## Why does a weakly bonded interface give $G\propto K^2T$ instead of $T^3$?

**Question.** I have two silicon wafers held together by van der Waals forces. In the acoustic mismatch model a perfect joint between identical solids transmits every phonon, and at low temperature its conductance goes as $T^3$. If I describe the weak bond as a spring layer of stiffness $K$ per area, how does the transmission change? Where does a law $G\propto K^2T$ come from, and does it hold when both sides are the same material?

## Answer

The spring layer is a low-pass filter for phonons. Well above its cutoff the transmission falls as $K^2/\omega^2$. This removes two powers of frequency from the heat integral and turns $T^3$ into $K^2T$. For two solids with different sound speeds the law survives the sum over angles. For equal speeds, as in Si/Si, grazing phonons add a logarithm: $G\propto K^2T\,[\ln(T/T_c)+b]$, with $T_c\propto K$ and a constant $b$ found below.

### Premises

1. Solid 1 fills $z<0$ and solid 2 fills $z>0$. Each polarisation is an independent scalar wave $u$ without dispersion. Solid $i$ has density $\rho_i$, modulus $C_i$, speed $v_i=\sqrt{C_i/\rho_i}$ and impedance $Z_i=\rho_iv_i=C_i/v_i$. The traction on a plane of constant $z$ is $\sigma=C_i\,\partial u/\partial z$.
2. The bond is a uniform, massless, harmonic layer of zero thickness, with stiffness $K$ per area.
3. Phonons reach the interface from side $i$ with a Bose distribution at temperature $T_i$ and cross it elastically. With $q$ the net heat flux, $G=q/(T_1-T_2)$ as $T_1-T_2\to0$.
4. The spectrum ends at $k_B\Theta/\hbar$, where $\Theta$ is the Debye temperature, and $T\ll\Theta$.

I label the solids so that $v_1\ge v_2$. Every wave incident from side 1 then has a real refraction angle.

### Step 1: transmission through the springs

The layer is uniform, so frequency $\omega$ and in-plane wavevector $p$ are conserved. This gives Snell's law, $\sin\theta_1/v_1=\sin\theta_2/v_2$. With time factor $e^{-i\omega t}$ and unit incident amplitude,

$$u_1=e^{i(px-\omega t)}\left(e^{ik_1z}+r\,e^{-ik_1z}\right),\qquad u_2=t\,e^{i(px-\omega t)}e^{ik_2z},\qquad k_i=\frac{\omega\cos\theta_i}{v_i}.$$

Define the normal impedance $\zeta_i=Z_i\cos\theta_i$, so that $C_ik_i=\omega\zeta_i$.

A massless layer cannot carry a net force, so the traction is the same on both faces. It equals the spring force:

$$\sigma_1=\sigma_2=K(u_2-u_1)\quad\text{at } z=0 .$$

Inserting the waves gives two equations:

$$\zeta_1(1-r)=\zeta_2t,\qquad i\omega\zeta_2t=K(t-1-r).$$

The first gives $r=1-\zeta_2t/\zeta_1$. Put into the second, this yields

$$t\left(1+\frac{\zeta_2}{\zeta_1}-\frac{i\omega\zeta_2}{K}\right)=2
\quad\Rightarrow\quad
t=\frac{2\zeta_1}{\zeta_1+\zeta_2-i\omega\zeta_1\zeta_2/K}.$$

The time-averaged energy flux along $z$ of a wave with amplitude $A$ is $\tfrac12C_ik_i\omega|A|^2=\tfrac12\omega^2\zeta_i|A|^2$. The transmitted fraction of the energy is therefore $\alpha=(\zeta_2/\zeta_1)|t|^2$, or

$$\boxed{\alpha=\frac{4\zeta_1\zeta_2}{(\zeta_1+\zeta_2)^2+(\omega\zeta_1\zeta_2/K)^2}}$$

At normal incidence $\zeta_i=Z_i$, and

$$\alpha=\frac{4Z_1Z_2}{(Z_1+Z_2)^2}\,\frac{1}{1+(\omega/\omega_c)^2},\qquad \omega_c=\frac{K(Z_1+Z_2)}{Z_1Z_2}.$$

The first factor is the acoustic mismatch result for a perfect joint, recovered as $K\to\infty$. The second is the low-pass filter.

### Step 2: from transmission to conductance

Write $\mu_i=\cos\theta_i$. One polarisation has $d^3k/(2\pi)^3$ states per volume, each moving towards the interface at $v_1\mu_1$. Integrating over azimuth and using $k=\omega/v_1$, the flux from side 1 is

$$q_{1\to2}=\frac{1}{4\pi^2v_1^2}\int_0^\infty d\omega\,\omega^2\,\hbar\omega\,n(\omega,T_1)\int_0^1d\mu_1\,\mu_1\,\alpha ,\qquad n=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

The infinite upper limit uses $T\ll\Theta$, since $n$ decays exponentially.

The reverse flux has the same form. Indeed $\alpha$ is symmetric in the two sides, and Snell's law gives $\mu_1d\mu_1/v_1^2=\mu_2d\mu_2/v_2^2$. Waves from side 2 beyond the critical angle are totally reflected. Hence the two fluxes cancel at equal temperatures, and $G=dq_{1\to2}/dT$.

With $x=\hbar\omega/k_BT$,

$$\hbar\omega\frac{\partial n}{\partial T}=k_Bf(x),\qquad f(x)=\frac{x^2e^x}{(e^x-1)^2}=\left(\frac{x/2}{\sinh(x/2)}\right)^2,$$

so that

$$G=\frac{k_B^4T^3}{4\pi^2\hbar^3v_1^2}\int_0^\infty dx\,x^2f(x)\int_0^1d\mu_1\,\mu_1\,\alpha. \tag{1}$$

If $\alpha$ does not depend on frequency, as for $K\to\infty$, equation (1) gives $G\propto T^3$.

The moments of $f$ follow from $e^x/(e^x-1)^2=\sum_{n\ge1}n\,e^{-nx}$:

$$\int_0^\infty\frac{x^pe^x}{(e^x-1)^2}dx=\Gamma(p+1)\,\zeta(p)\qquad(p>1), \tag{2}$$

where $\zeta(p)$ is the Riemann zeta function. For $p=2$ this is $\pi^2/3$, and for $p=4$ it is $4\pi^4/15$.

### Step 3: different sound speeds give $K^2T$

Dropping the first term in the denominator of $\alpha$ gives an upper bound, which is also the limit for $\omega\zeta_1\zeta_2/K\gg\zeta_1+\zeta_2$:

$$\alpha\le\frac{4K^2}{\omega^2\zeta_1\zeta_2}=\frac{4K^2}{\omega^2Z_1Z_2\mu_1\mu_2}.$$

The factor $1/\omega^2$ cancels the $\omega^2$ from the density of states. What remains in frequency is $\int f\,dx=\pi^2/3$, multiplied by a single power of $T$. At each fixed direction with $\mu_1>0$, the contribution therefore goes as $K^2T$.

For the sum over directions, let $s=v_2/v_1<1$. Snell's law gives $\mu_2=\sqrt{1-s^2+s^2\mu_1^2}$, and

$$\int_0^1\frac{d\mu_1}{\mu_2}=\frac1s\,\text{artanh}\,s .$$

The bound is thus integrable. By dominated convergence it may replace $\alpha$ in the limit $k_BT\gg\hbar\omega_c$ at fixed $s$. Using $Z_i=C_i/v_i$,

$$\boxed{G\to\frac{k_B^2K^2T}{3\hbar\,C_1C_2}\;\text{artanh}\frac{v_2}{v_1}}\qquad(\hbar\omega_c\ll k_BT\ll k_B\Theta,\ v_2<v_1).$$

As $v_2\to v_1$ the inverse hyperbolic tangent diverges, so identical wafers need the full $\alpha$.

### Step 4: identical wafers

Now $Z_1=Z_2=Z$, $C_1=C_2=C$, $v_1=v_2=v$ and $\mu_1=\mu_2=\mu$. The transmission becomes

$$\alpha=\frac{1}{1+(\omega\mu/\omega_c)^2},\qquad\omega_c=\frac{2K}{Z}.$$

The cutoff at angle $\theta$ is $\omega_c/\cos\theta$. It grows without bound towards grazing incidence, which is the origin of the divergence above. With $a=\omega/\omega_c$,

$$\int_0^1\frac{\mu\,d\mu}{1+a^2\mu^2}=\frac{\ln(1+a^2)}{2a^2}.$$

Let $x_c=\hbar\omega_c/k_BT$. Then $a=x/x_c$, and equation (1) becomes

$$G=\frac{k_B^2K^2T}{2\pi^2\hbar C^2}\,J,\qquad J=\int_0^\infty f(x)\ln\!\left(1+\frac{x^2}{x_c^2}\right)dx. \tag{3}$$

**Cold limit, $x_c\gg1$.** The logarithm tends to $x^2/x_c^2$, and the $p=4$ moment gives

$$G\to G_0=\frac{\pi^2k_B^4T^3}{30\,\hbar^3v^2}.$$

This is the perfect-joint value, with $\alpha=1$.

**Filtered limit, $x_c\ll1$.** Split the logarithm without approximation:

$$\ln\!\left(1+\frac{x^2}{x_c^2}\right)=2\ln\frac1{x_c}+2\ln x+\ln\!\left(1+\frac{x_c^2}{x^2}\right).$$

The first two terms integrate to $\tfrac{2\pi^2}{3}\Lambda$, where

$$\Lambda=\ln\frac{k_BT}{\hbar\omega_c}+b,\qquad b=\frac{3}{\pi^2}\int_0^\infty f(x)\ln x\,dx=\left.\frac{d}{dp}\ln[\Gamma(p+1)\zeta(p)]\right|_{p=2}.$$

The last form of $b$ comes from differentiating equation (2), and its value is 0.353. Since $0\le f\le1$, the third term contributes a remainder between 0 and

$$\int_0^\infty\ln\!\left(1+\frac{x_c^2}{x^2}\right)dx=\pi x_c .$$

It vanishes as $x_c\to0$, which leaves

$$\boxed{G\to\frac{k_B^2K^2T}{3\hbar C^2}\left[\ln\frac{k_BT}{\hbar\omega_c}+b\right]}\qquad(\hbar\omega_c\ll k_BT\ll k_B\Theta). \tag{4}$$

Because $\omega_c\propto K$, the local exponents of this limiting form are

$$\frac{\partial\ln G}{\partial\ln T}=1+\frac1\Lambda,\qquad\frac{\partial\ln G}{\partial\ln K}=2-\frac1\Lambda .$$

They approach the powers 1 and 2 as $\Lambda$ grows.

### Step 5: numbers for van der Waals bonded Si/Si

Take $T=$ 40 K. The compiled silicon values are $C_{11}=$ 165.64 GPa and $C_{44}=$ 79.51 GPa (Oses 2018), and $\Theta=$ 645 K (Råsander 2015). For the model I assume a density of 2300 kg/m³ and a bond stiffness $K=$ 2 GPa/nm, the same for normal and tangential displacement.

Along a cube axis the longitudinal wave has modulus $C_{11}$ and the two transverse waves have $C_{44}$. The model assigns these moduli to all directions. Equation (3) then gives, per branch:

| Branch | $\hbar\omega_c/k_B$ (K) | $\Lambda$ | $G$ (W m⁻² K⁻¹) |
|---|---|---|---|
| Longitudinal | 1.57 | 3.59 | 1.27 × 10⁴ |
| Transverse, each | 2.26 | 3.23 | 4.96 × 10⁴ |

Both cutoff temperatures lie more than a factor of ten below $T$, and $T$ lies more than a factor of ten below $\Theta$. The conditions for the filtered limit are met.

Adding one longitudinal and two transverse branches gives

$G=$ 1.12 × 10⁵ W m⁻² K⁻¹.

The limiting form (4) gives 1.11 × 10⁵ W m⁻² K⁻¹, with local exponents 1.31 in $T$ and 1.69 in $K$. A perfect joint in the same model has $G_0=$ 4.68 × 10⁷ W m⁻² K⁻¹, so the weak bond passes a fraction 0.00239 of that conductance.

The weakly bonded joint is compared with a perfect one as the temperature varies, with all three branches summed and $K$ held at 2 GPa/nm. At the lowest temperatures the two conductances nearly coincide and follow $T^3$. On warming, the weak bond falls far below the perfect joint and ends up rising somewhat faster than the straight line $\propto K^2T$, which is the limiting form (4) with its bracket set to 1; the extra rise is the logarithm from grazing phonons.

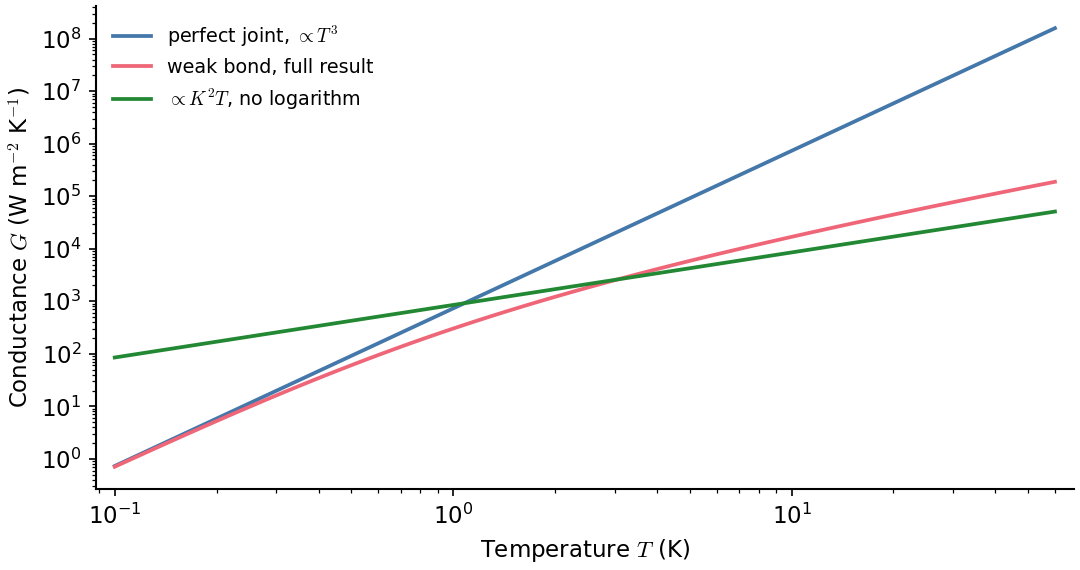

